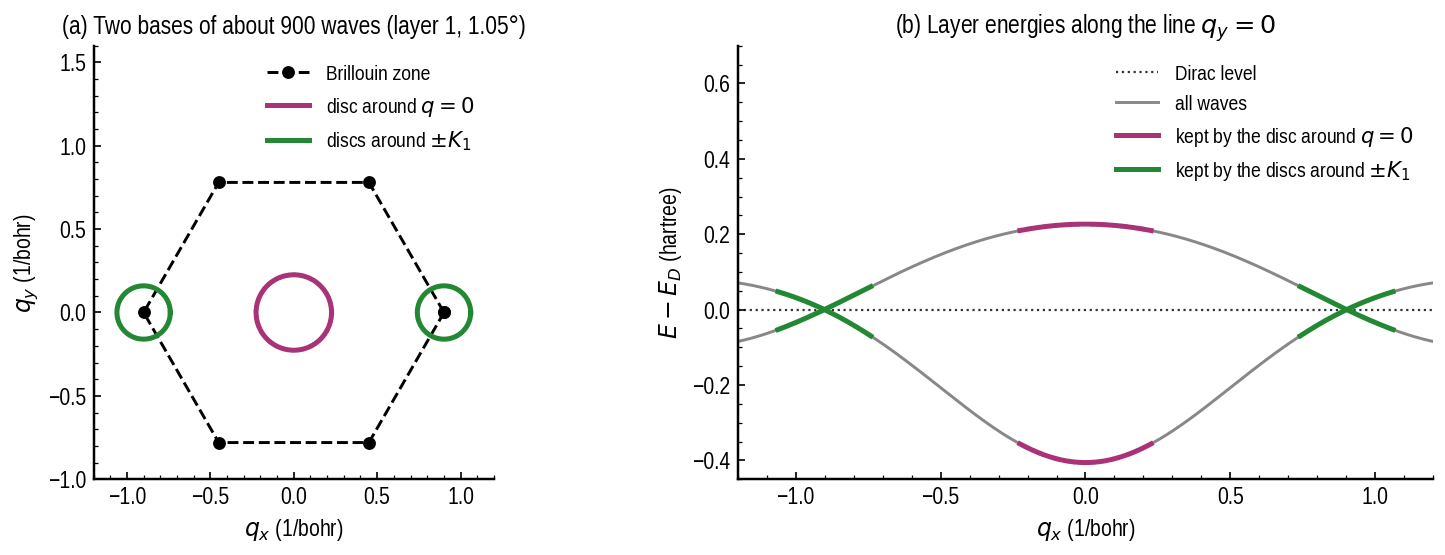

Start with one rigid graphene layer, one orbital per atom. A plane wave sampled on its atoms keeps its wave vector $\mathbf q$ under hopping within the layer, because the layer repeats. Only the two sublattices mix, so each $\mathbf q$ gives two energies,

$$E_\pm(\mathbf q)=s(\mathbf q)\pm|f(\mathbf q)|,$$

where $s$ comes from hops within a sublattice and $f$ from hops between them.

At $\mathbf q=0$ all hops add in phase. Half the vertical distance between the curves in (b) is then $|f|$. Three nearest-neighbour hops of 0.1 hartree supply 0.3 of it, and more distant neighbours the small rest. The midpoint of the curves lies below the dotted line: that displacement is $s$, measured from the Dirac level $E_D$. At a zone corner the three nearest-neighbour phases are $120^\circ$ apart and cancel. Symmetry makes the longer hops in $f$ cancel too, so the curves cross.

Now add the second layer, twisted by $1.05^\circ$. The repeating cell holds 11,908 atoms, and a complete basis has as many waves. Allowed wave vectors are evenly spread, so a basis costs area in (a). The magenta disc has the same area as the two green discs together, hence the same price of about 900 waves, counting both layers and sublattices. What differs is the energy bought, shown by the coloured segments in (b).

Could the central disc simply be enlarged until it reaches the crossings? Divide the centre-to-corner distance in (a) by the magenta radius, square the ratio and multiply by 900. The result exceeds 11,908. A circle through the corners encloses the whole hexagon, so the saving is gone before the Dirac states are properly covered. **The centre of the disc decides whether truncation is useful at all.**

Two green discs serve six corners because corners linked by a reciprocal lattice vector carry the same waves on the atoms, up to a phase. The parts of each disc outside the hexagon stand for the neighbourhoods of the equivalent corners.

**The radius $Q_c$ decides how accurate the result is.** Tunnelling between layers couples waves near the corners with a strength of about 0.004 hartree, mainly in steps of 0.0165/bohr. The green radius, 0.16/bohr, allows nearly ten such steps. Follow a green segment to its end nearest the dotted line: even there the layer energy is more than ten times the tunnelling. Waves beyond the rim therefore enter the central states only weakly.

How weakly is tested by applying the full matrix to the four central approximate states and measuring what fails to return to their span. At the moiré point $M$, doubling $Q_c$ from 0.08 to 0.16/bohr raises the basis from 232 to 920 waves, about fourfold as area demands, while this residual falls from $6.7\times10^{-4}$ to $4.7\times10^{-7}$ hartree.